\section{Interference precompensation: how the programmed rises respond to a change}

The word lines of a flash block are programmed one after another, and each programming step also raises the threshold voltage of the line programmed just before it. Precompensation stops every line except the last early, so that the later shift carries it to its target. This page derives the stopping values for a model block and then predicts how they respond to five changes.

\subsection{Model and conventions}

Take one cell on each word line of a string. The index $k$ counts lines back from the last one programmed: $k=0$ is the last line, and line $k-1$ is programmed directly after line $k$. Two rises are assigned to each line:
\begin{itemize}
\item $P_k$, the \emph{programmed rise}, is the threshold rise at the end of the line's own programming;
\item $F_k$, the \emph{final rise}, is the threshold rise after the whole block has been programmed.
\end{itemize}
Both are counted from the threshold that the line has immediately before its own programming.

The premise is a linear next-line coupling $g$ with $0<g<1$. Programming line $k-1$ by $P_{k-1}$ adds $gP_{k-1}$ to the threshold of line $k$, and no other later step shifts line $k$. Hence
\begin{equation}
F_0=P_0,\qquad F_k=P_k+gP_{k-1}\quad(k\ge 1).
\label{eq:final}
\end{equation}

\subsection{The alternating solution}

Let every line have the same target, $F_k=D$. Then $P_0=D$ and
\begin{equation}
P_k=D-gP_{k-1}\quad(k\ge 1).
\label{eq:rec}
\end{equation}
A value that repeats from line to line must satisfy $P_\infty=D-gP_\infty$, so $P_\infty=D/(1+g)$. Subtracting this from \eqref{eq:rec} gives
\begin{equation}
P_k-P_\infty=-g\,(P_{k-1}-P_\infty).
\label{eq:dev}
\end{equation}
Each step back from the end multiplies the deviation by $-g$. The deviation starts at $P_0-P_\infty=gD/(1+g)$, and therefore
\begin{equation}
P_k=\frac{D\left[1-(-g)^{k+1}\right]}{1+g}=D\sum_{j=0}^{k}(-g)^j .
\label{eq:sol}
\end{equation}
Since $g<1$, $P_k$ tends to $P_\infty$ as $k$ grows. Below, ``interior'' means this limit.

The reference case has an assumed coupling $g=$ 0.15 and a final rise $D=$ 2~V. The programmed rises are 2.0000~V for the last line, 1.7000~V for $k=1$, 1.7450~V for $k=2$ and 1.7383~V for $k=3$. The interior value is 1.7391~V.

\subsection{The question}

Starting from the reference case, make one change at a time:
\begin{enumerate}
\item The coupling rises to an assumed $g'=$ 0.20, and the programmed rises are recalculated.
\item The coupling rises to the same $g'$, but the old programmed rises are kept.
\item The common final rise goes up to $D'=$ 3~V.
\item One more word line is added after the last one, with the same target $D$.
\item The target of a single line goes up to $D'$, while all other targets stay at $D$.
\end{enumerate}
In which direction do the programmed rises move, and by how much? In the second case the programmed rises are fixed, so the question concerns the final rises.

\subsection{Change 1: stronger coupling, rises recalculated}

\paragraph{Reasoning.} The last line has no successor and stays at $D$. The line before it receives a larger shift from an unchanged successor, so it must stop lower by the full extra shift, $(g'-g)D$. Farther back, the successor has itself been lowered. This returns part of the extra shift, so the reduction should be smaller than at $k=1$.

\paragraph{Calculation.} To settle the sign for every $k\ge1$, differentiate the sum in \eqref{eq:sol}:
\begin{equation}
\frac{\partial P_k}{\partial g}=D\sum_{j=1}^{k}(-1)^j\,j\,g^{j-1}=D\left(-1+2g-3g^2+\dots\right).
\label{eq:slope}
\end{equation}
The ratio of successive magnitudes is $(j+1)g/j\le 2g$. For $g<1/2$ the terms therefore shrink while their signs alternate. The bracket equals $-1$ at $k=1$ and lies between $-1$ and $0$ for every larger $k$. Both couplings here are below $1/2$, so every line except the last moves down, and the line at $k=1$ moves farthest.

The plot below shows the programmed rises against the coupling, with the common final rise held at $D=$ 2~V. Between the two marked couplings the last line stays level while all the other curves fall, the one for $k=1$ most steeply. The curves for $k=1$, 2 and 3 lie alternately below and above the interior value, and they spread apart as the coupling grows.

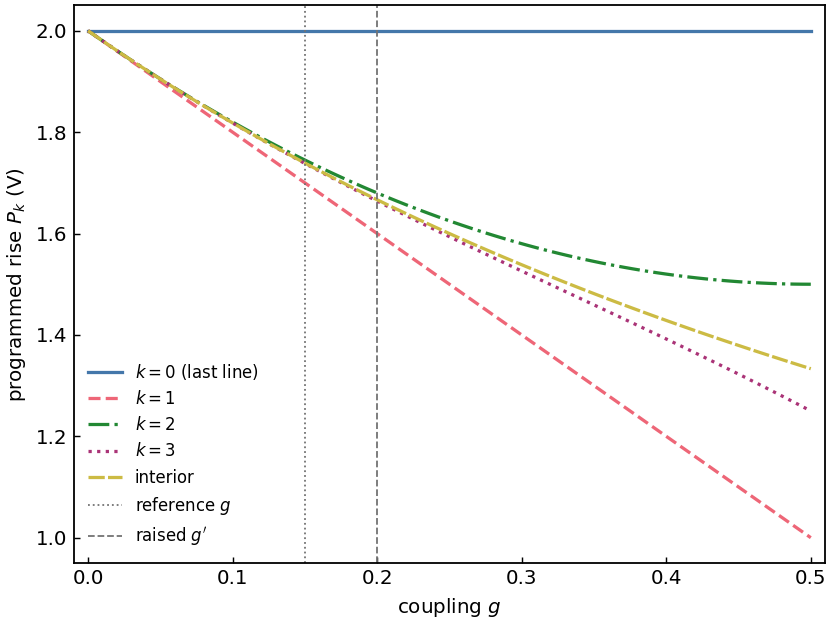

The reduction is 100~mV at $k=1$ and 65~mV at $k=2$. In the interior the change is
\begin{equation}
\frac{D}{1+g'}-\frac{D}{1+g}=-\frac{(g'-g)D}{(1+g)(1+g')},
\label{eq:inner}
\end{equation}
a reduction of 72.5~mV.

\subsection{Change 2: stronger coupling, old rises kept}

\paragraph{Reasoning.} Every line stops where it did before, but its successor now adds more. The final rises must therefore exceed the target. The last line is again unaffected. The excess is proportional to the successor's programmed rise, so it is largest at $k=1$, whose successor was programmed by the full $D$.

\paragraph{Calculation.} Put the old $P_k$ into \eqref{eq:final} with $g'$ in place of $g$, and use $P_k+gP_{k-1}=D$:
\begin{equation}
F_k-D=(g'-g)\,P_{k-1}\quad(k\ge1).
\label{eq:error}
\end{equation}
The excess is 100~mV at $k=1$, 85~mV at $k=2$ and 87.0~mV in the interior.

Compare this with Change 1. The interior correction in \eqref{eq:inner} is smaller than the error it removes by the factor $1+g'$. The reason is that lowering all interior lines by an amount $x$ lowers each final rise twice: by $x$ through the line itself and by $g'x$ through its successor.

\subsection{Change 3: larger common final rise}

\paragraph{Reasoning.} Equation \eqref{eq:rec} is linear, and $D$ is its source term. Multiplying $D$ by a factor multiplies every $P_k$ by the same factor. All programmed rises go up. The last line must supply the whole increase itself, while every other line is helped by its successor and moves by less than $D'-D$.

\paragraph{Calculation.} From \eqref{eq:sol},
\begin{equation}
\Delta P_k=\frac{(D'-D)\left[1-(-g)^{k+1}\right]}{1+g}.
\label{eq:scale}
\end{equation}
This gives 1.000~V for the last line, 0.850~V at $k=1$ and 0.870~V in the interior.

The change also affects how many lines need individual settings. Suppose that a line may use the interior value if its own $P_k$ differs from it by no more than a tolerance $\delta=$ 1~mV. By \eqref{eq:dev} the magnitude of the deviation is $Dg^{k+1}/(1+g)$, which exceeds $\delta$ when
\begin{equation}
k+1<x,\qquad x=\frac{\ln\left[D/\big((1+g)\delta\big)\right]}{\ln(1/g)} .
\label{eq:count}
\end{equation}
For positive, non-integer $x$, the number of such lines is the integer part of $x$. The larger target moves $x$ from 3.93 to 4.15, and the number of individually set lines goes from 3 to 4. The relative pattern is unchanged, but a fixed voltage tolerance is a smaller fraction of the larger rise.

\subsection{Change 4: one more word line}

\paragraph{Reasoning.} Keep the old labels $k$ for the lines already present. The old last line acquires a successor programmed by $D$, so it must stop lower by $gD$. The line before it now has a lower successor, receives less shift, and must stop higher by $g^2D$. The next one back must stop lower again. The sign alternates from line to line, and each step back reduces the effect by the factor $g$.

\paragraph{Calculation.} An old line $k$ now has $k+1$ lines after it. Its programmed rise changes by
\begin{equation}
P_{k+1}-P_k=D(-g)^{k+1}.
\label{eq:add}
\end{equation}
The old last line goes down by 300~mV, the line at $k=1$ goes up by 45~mV, and the line at $k=2$ goes down by 6.75~mV. The interior limit does not move, because $(-g)^{k+1}$ tends to zero.

\subsection{Change 5: one target raised}

\paragraph{Reasoning.} Let $m$ be the index of the line whose target is raised. Lines programmed after it have $k<m$, and their equations do not contain its target, so they stay put. The later shift of line $m$ is unchanged (for $m=0$ it is zero), so the line must supply the full increase itself. Its predecessor, $k=m+1$, receives a larger shift and must stop lower. From there the response alternates as in Change 4.

\paragraph{Calculation.} Subtract the old equations from the new ones. The changes $\Delta P_k$ obey $\Delta P_m=D'-D$ and $\Delta P_k=-g\,\Delta P_{k-1}$ for $k>m$, so
\begin{equation}
\Delta P_k=(D'-D)(-g)^{k-m}\quad(k\ge m),\qquad \Delta P_k=0\quad(k<m).
\label{eq:single}
\end{equation}
Line $m$ goes up by 1.000~V, its predecessor goes down by 0.150~V, and the line before that goes up by 0.0225~V.

This result contains Change 3. Raising all targets together adds the responses for $m=0,1,\dots,k$:
\begin{equation}
(D'-D)\sum_{m=0}^{k}(-g)^{k-m}=\frac{(D'-D)\left[1-(-g)^{k+1}\right]}{1+g},
\end{equation}
which is \eqref{eq:scale}.

\subsection{Answers side by side}

Entries are changes in volts. Row 2 gives the change in final rise, and the other rows give the change in programmed rise. Row 4 uses the old line labels, and row 5 takes the last line, $m=0$, as the one with the raised target.

\begin{center}
\begin{tabular}{lcccc}
\hline
Change & $k=0$ & $k=1$ & $k=2$ & interior \\
\hline
1. Coupling up, recalculated & 0 & $-$0.1000 & $-$0.0650 & $-$0.0725 \\
2. Coupling up, rises kept & 0 & $+$0.1000 & $+$0.0850 & $+$0.0870 \\
3. All targets up & $+$1.0000 & $+$0.8500 & $+$0.8725 & $+$0.8696 \\
4. One line added & $-$0.3000 & $+$0.0450 & $-$0.0067 & 0 \\
5. One target up & $+$1.0000 & $-$0.1500 & $+$0.0225 & 0 \\
\hline
\end{tabular}
\end{center}

Changes 1 to 3 act on every line that has a successor, and their effect persists into the interior with one sign. Changes 4 and 5 act at one place; their effect travels back through the lines programmed earlier, reversing sign and shrinking by the factor $g$ at each step.